# Trapezoidal optimum of the variable-block carry-skip adder

A carry-skip adder divides its $n$ bits into $m$ consecutive blocks of lengths $b_1,\dots,b_m$, counted from the least significant end, with $b_i\ge 1$ and $\sum_i b_i=n$. The problems below find the block lengths that minimise the worst carry delay.

**Logic.** If the two operand bits at a position are equal, they fix the carry out of that position, whatever the carry in: two ones give 1, two zeros give 0. Call this a *setting* bit. If the operand bits differ, the carry out equals the carry in. Call this a *propagating* bit. Inside a block the carry ripples from bit to bit. A multiplexer at the upper end of the block passes on the carry that entered the block if all its bits propagate, and the carry from the top bit otherwise. There is one skip level: no multiplexer spans several blocks.

**Delay convention.** Each bit stage costs one unit and each multiplexer costs one unit. The operands, the multiplexer select signals and the carry into the adder are ready at time zero. A setting bit therefore delivers its carry at time 1.

**Quantity to minimise.** The carry delay $T$ is the latest time, over all operands, at which the carry *into* any of the $n$ bit positions is settled. The carry out of the whole adder is checked separately in the last problem.

## Problem 1: From block lengths to worst delay

Show that for $m\ge 2$ blocks

$$T=S-1,\qquad S=\max_{i<j}\,\bigl(b_i+b_j+j-i\bigr).$$

### Solution

Take the carry into some bit of block $j$ and trace it back to its origin. There are three cases.

1. **The origin is a setting bit in the same block.** The path consists of bit stages below the receiving bit. There are at most $b_j-1$ of them, so the delay is at most $b_j-1$.

2. **The origin is a setting bit in a lower block $i<j$.** The carry passes
   - at most $b_i$ bit stages in block $i$, counting the setting bit,
   - the multiplexers of blocks $i,i+1,\dots,j-1$, which are $j-i$ in number,
   - at most $b_j-1$ bit stages in block $j$ before it enters the top bit.

   The delay is at most $b_i+(j-i)+b_j-1$. This value is reached when the lowest bit of block $i$ sets the carry and all bits above it, up to the top of block $j$, propagate.

3. **The origin is the carry into the adder.** It passes $j-1$ multiplexers and at most $b_j-1$ bit stages, so the delay is at most $j+b_j-2$.

Case 2 covers the other two. For $j\ge2$, the pair $(1,j)$ gives $b_1+b_j+j-2$, which exceeds the bound of case 3 by $b_1$. For $j=1$, case 3 gives $b_1-1$, the same as case 1. A block with a neighbour gives at least $b_j+1$ in case 2, which exceeds the $b_j-1$ of case 1. The maximum of case 2 over all pairs is therefore $T$, and it equals $S-1$.

The formula shows the conflict to be resolved. Long blocks cost ripple time at both ends of a path, while short blocks increase the number of multiplexers between the ends.

## Problem 2: The best uniform blocks

Let all blocks have the same length $b$, with $m=n/b\ge2$ an integer. Find the length that minimises $T$, and the minimum.

### Solution

All pairs have the same ripple contribution $2b$, so the pair with the largest separation decides. This is the first and the last block, with $j-i=n/b-1$. Hence

$$T_{\rm u}(b)=2b+\frac nb-2 .$$

Completing the square gives

$$T_{\rm u}(b)=2\sqrt{2n}-2+\left(\sqrt{2b}-\sqrt{\frac nb}\right)^2 .$$

The square vanishes when $2b=n/b$, so

$$b_{\rm u}=\sqrt{\frac n2},\qquad T_{\rm u}=2\sqrt{2n}-2 .$$

The number of blocks is then $n/b_{\rm u}=2b_{\rm u}$. The minimum is reached when $b_{\rm u}$ is an integer, that is, when $n$ is twice a square. For other widths $2\sqrt{2n}-2$ remains a lower bound for uniform blocks.

In a uniform design the path between the two end blocks reaches the worst delay. The path between two neighbouring blocks takes $2b$ units, which is $m-2$ units less. For $m>2$ this slack is unused, and the next problem distributes the bits so that short and long paths take the same time.

## Problem 3: A pattern that balances the paths

Fix an integer $S\ge3$ and use $m=S-1$ blocks of lengths

$$b_i=\min(i,\;S-i),\qquad i=1,\dots,S-1 .$$

Show that no pair exceeds the limit $S$, and count the bits.

### Solution

**The limit holds.** For any pair $i<j$, the definition gives $b_i\le i$ and $b_j\le S-j$. Therefore

$$b_i+b_j+j-i\;\le\; i+(S-j)+j-i=S .$$

Equality holds whenever block $i$ lies on the rising side and block $j$ on the falling side. Moving the start of a path one block towards the middle adds one bit of ripple and removes one multiplexer. With equal unit costs the two changes cancel, and this is why the lengths rise in steps of one.

**The number of bits.** For even $S=2k$ the lengths are $1,2,\dots,k,\dots,2,1$, with a single block of length $k$. Their sum is

$$\frac{k(k+1)}2+\frac{k(k-1)}2=k^2=\frac{S^2}{4}.$$

For odd $S=2k+1$ the lengths are $1,2,\dots,k,k,\dots,2,1$, with two blocks of length $k$. Their sum is

$$2\cdot\frac{k(k+1)}2=k(k+1)=\frac{S^2-1}{4}.$$

Both cases are contained in

$$N(S)=\left\lfloor\frac{S^2}{4}\right\rfloor .$$

**A small check.** For $S=6$ the lengths are $1,2,3,2,1$, which hold 9 bits. The path from the first to the last block takes $1+4+0=5$ units. The path from the middle block to its upper neighbour takes $3+1+1=5$ units. Both agree with $T=S-1=5$. Three uniform blocks of 3 bits take $3+2+2=7$ units.

## Problem 4: No other block lengths hold more bits

Let any $m\ge2$ blocks satisfy $b_i+b_j+j-i\le S$ for all $i<j$. Prove that $n\le\lfloor S^2/4\rfloor$.

### Solution

The idea is to pair each block with its mirror image about the middle and to add the limits for the pairs.

**Even number of blocks, $m=2p$.** Block $i$ is paired with block $2p+1-i$, at separation $2p+1-2i$. Summing over the $p$ pairs,

$$n\le\sum_{i=1}^{p}\bigl[S-(2p+1-2i)\bigr]=p(S-p)=\frac{S^2}{4}-\left(p-\frac S2\right)^2\le\frac{S^2}{4}.$$

**Odd number of blocks, $m=2p+1$ with $p\ge1$.** Mirror pairing leaves the middle block without a partner. Treat the three middle blocks, of lengths $x,y,z$ in order, together. Their pair limits are

$$x+y\le S-1,\qquad y+z\le S-1,\qquad x+z\le S-2 .$$

Adding them and dividing by 2 gives

$$x+y+z\le\frac{3S-4}{2}.$$

The remaining $p-1$ pairs consist of blocks $i$ and $2p+2-i$, at separation $2p+2-2i$. They contribute at most

$$\sum_{i=1}^{p-1}\bigl[S-(2p+2-2i)\bigr]=(p-1)(S-p-2).$$

Together,

$$n\le(p-1)(S-p-2)+\frac{3S-4}{2}=\frac{S^2+1}{4}-\left(p-\frac{S-1}{2}\right)^2\le\frac{S^2+1}{4}.$$

**Rounding down.** Both $n$ and $S$ are integers. The square $S^2$ leaves remainder 0 or 1 on division by 4, so adding 1 to it does not reach the next multiple of 4. Thus $\lfloor(S^2+1)/4\rfloor=\lfloor S^2/4\rfloor$, and both cases give

$$n\le\left\lfloor\frac{S^2}{4}\right\rfloor .$$

The pattern of Problem 3 reaches this bound, so it holds the largest possible number of bits for its delay.

## Problem 5: The minimum delay and the factor $\sqrt2$

Find the minimum carry delay for a given width $n\ge4$, and compare it with the best uniform blocks for large $n$.

### Solution

**Lower bound.** By Problem 4 a design with $m\ge2$ needs $S^2/4\ge n$, hence $S\ge2\sqrt n$. The smallest integer that satisfies this is $S=\lceil2\sqrt n\,\rceil$.

**The bound is reached.** With this $S$, the pattern of Problem 3 holds at least $n$ bits. If it holds more, bits can be removed by shortening blocks or by deleting whole blocks, keeping at least two. Shortening lowers $b_i$. Deleting a block leaves the separation of each remaining pair unchanged or reduces it. Neither step raises any pair above $S$. Therefore

$$T_{\rm v}=\lceil 2\sqrt n\,\rceil-1 .$$

**A single block is no better.** With $m=1$ the adder is a plain ripple chain with $T=n-1$. For $n\ge4$, $n-2\sqrt n=\sqrt n\,(\sqrt n-2)\ge0$. Since $n$ is an integer, $n\ge\lceil2\sqrt n\,\rceil$, and the delay of the ripple chain is at least $T_{\rm v}$.

**Comparison.** Take widths that are twice a square, so that the uniform optimum of Problem 2 is reached. Without the rounding in $T_{\rm v}$, the ratio of the delays is

$$\frac{2\sqrt{2n}-2}{2\sqrt n-1}=\sqrt2-\frac{2-\sqrt2}{2\sqrt n-1}.$$

It lies below $\sqrt2$ and tends to $\sqrt2$ as $n\to\infty$. Rounding up adds less than one unit to a denominator that grows as $2\sqrt n$, so the limit stays the same:

$$\frac{T_{\rm u}}{T_{\rm v}}\;\longrightarrow\;\sqrt2 ,\qquad \frac{T_{\rm v}}{2\sqrt n}\;\longrightarrow\;1 .$$

**The same result in bits.** Uniform blocks with limit $S$ satisfy $2b+m-1\le S$. The product of two positive numbers with a given sum is largest when they are equal, so $2b\cdot m\le(S+1)^2/4$ and $n=bm\le(S+1)^2/8$. The graded pattern holds $\lfloor S^2/4\rfloor$ bits. In the limit of large $S$, grading the blocks doubles the width that fits into a given delay. Since the delay grows as the square root of the width, this is the factor $\sqrt2$ again.

The comparison of the minimum delays at widths that are twice a square is plotted with one unit of delay for each bit stage and each multiplexer. The points for uniform blocks lie on their curve, while those for graded blocks lie less than one unit above the curve without rounding. The gap between the two designs widens as the adder grows.

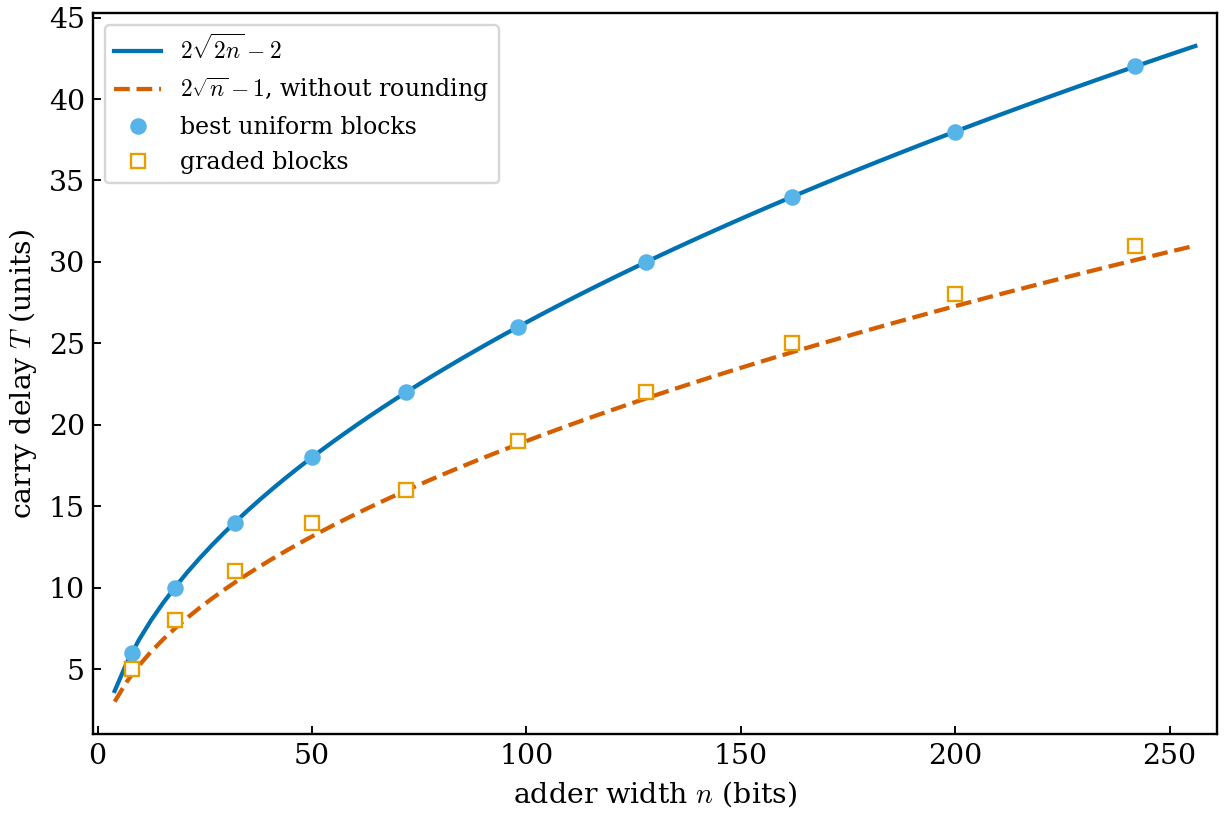

## Problem 6: A 128-bit adder with one skip level

Design the blocks of a 128-bit adder for minimum carry delay. Compare it with the best uniform blocks and with a plain ripple chain. Take an assumed unit delay of 12 ps for a bit stage and for a multiplexer.

### Solution

**Step 1: the limit.** Here $2\sqrt n=22.6$, so $S=23$ and

$$T_{\rm v}=S-1=22\ \text{units}.$$

The full pattern for this $S$ holds 132 bits. With $S$ smaller by one, the capacity is 121 bits, which is too few. The delay $T_{\rm v}$ is therefore the minimum under the stated delay convention.

**Step 2: removing the surplus.** The full pattern rises from 1 to 11, repeats 11, and falls back to 1. It has 4 bits too many. Delete the block of length 1 at the lower end and the blocks of lengths 2 and 1 at the upper end, which removes $1+2+1=4$ bits and three multiplexers. What remains is

$$2,\,3,\,\dots,\,11,\,11,\,\dots,\,4,\,3 .$$

These are $m=19$ blocks. In formulas, $b_i=i+1$ for the first 10 blocks and $b_i=22-i$ for the others. The lengths add up to 128 bits.

**Step 3: checking paths.** Two worst paths, one across the whole adder and one between neighbours, show the balance:

| Path | Bit stages at start | Multiplexers | Bit stages at end | Total |
|---|---|---|---|---|
| First block to last block | 2 | 18 | 2 | 22 |
| Between the two longest blocks | 11 | 1 | 10 | 22 |

**Step 4: the carry out of the adder.** A carry set in block $i$ leaves the adder after at most $b_i$ bit stages and $m-i+1$ multiplexers. On the rising side, $b_i=i+1$ makes this $m+2=21$ units for each block. On the falling side $b_i-i$ is smaller, so the delay is shorter. A carry that enters the adder and skips all blocks needs $m=19$ units. The carry out is thus settled before the slowest internal carry.

**Step 5: comparison.** The uniform optimum is $b_{\rm u}=\sqrt{n/2}=8$, an integer, with 16 blocks. Its delay is $2b_{\rm u}+n/b_{\rm u}-2=30$ units. The plain ripple chain needs $n-1$ units.

| Design | Blocks | Carry delay (units) | Carry delay (ps) |
|---|---|---|---|
| Plain ripple chain | 1 | 127 | 1524 |
| Best uniform blocks | 16 | 30 | 360 |
| Graded blocks | 19 | 22 | 264 |

The times in picoseconds belong to the model with the assumed unit delay. The ratios do not depend on it. Grading the blocks shortens the carry delay by a factor of 1.36 compared with the best uniform blocks. This is below the limit $\sqrt2=1.41$, as the finite-width formula of Problem 5 requires, and rounding $2\sqrt n$ up to an integer lowers it further. The gain costs 3 additional multiplexers and no second skip level.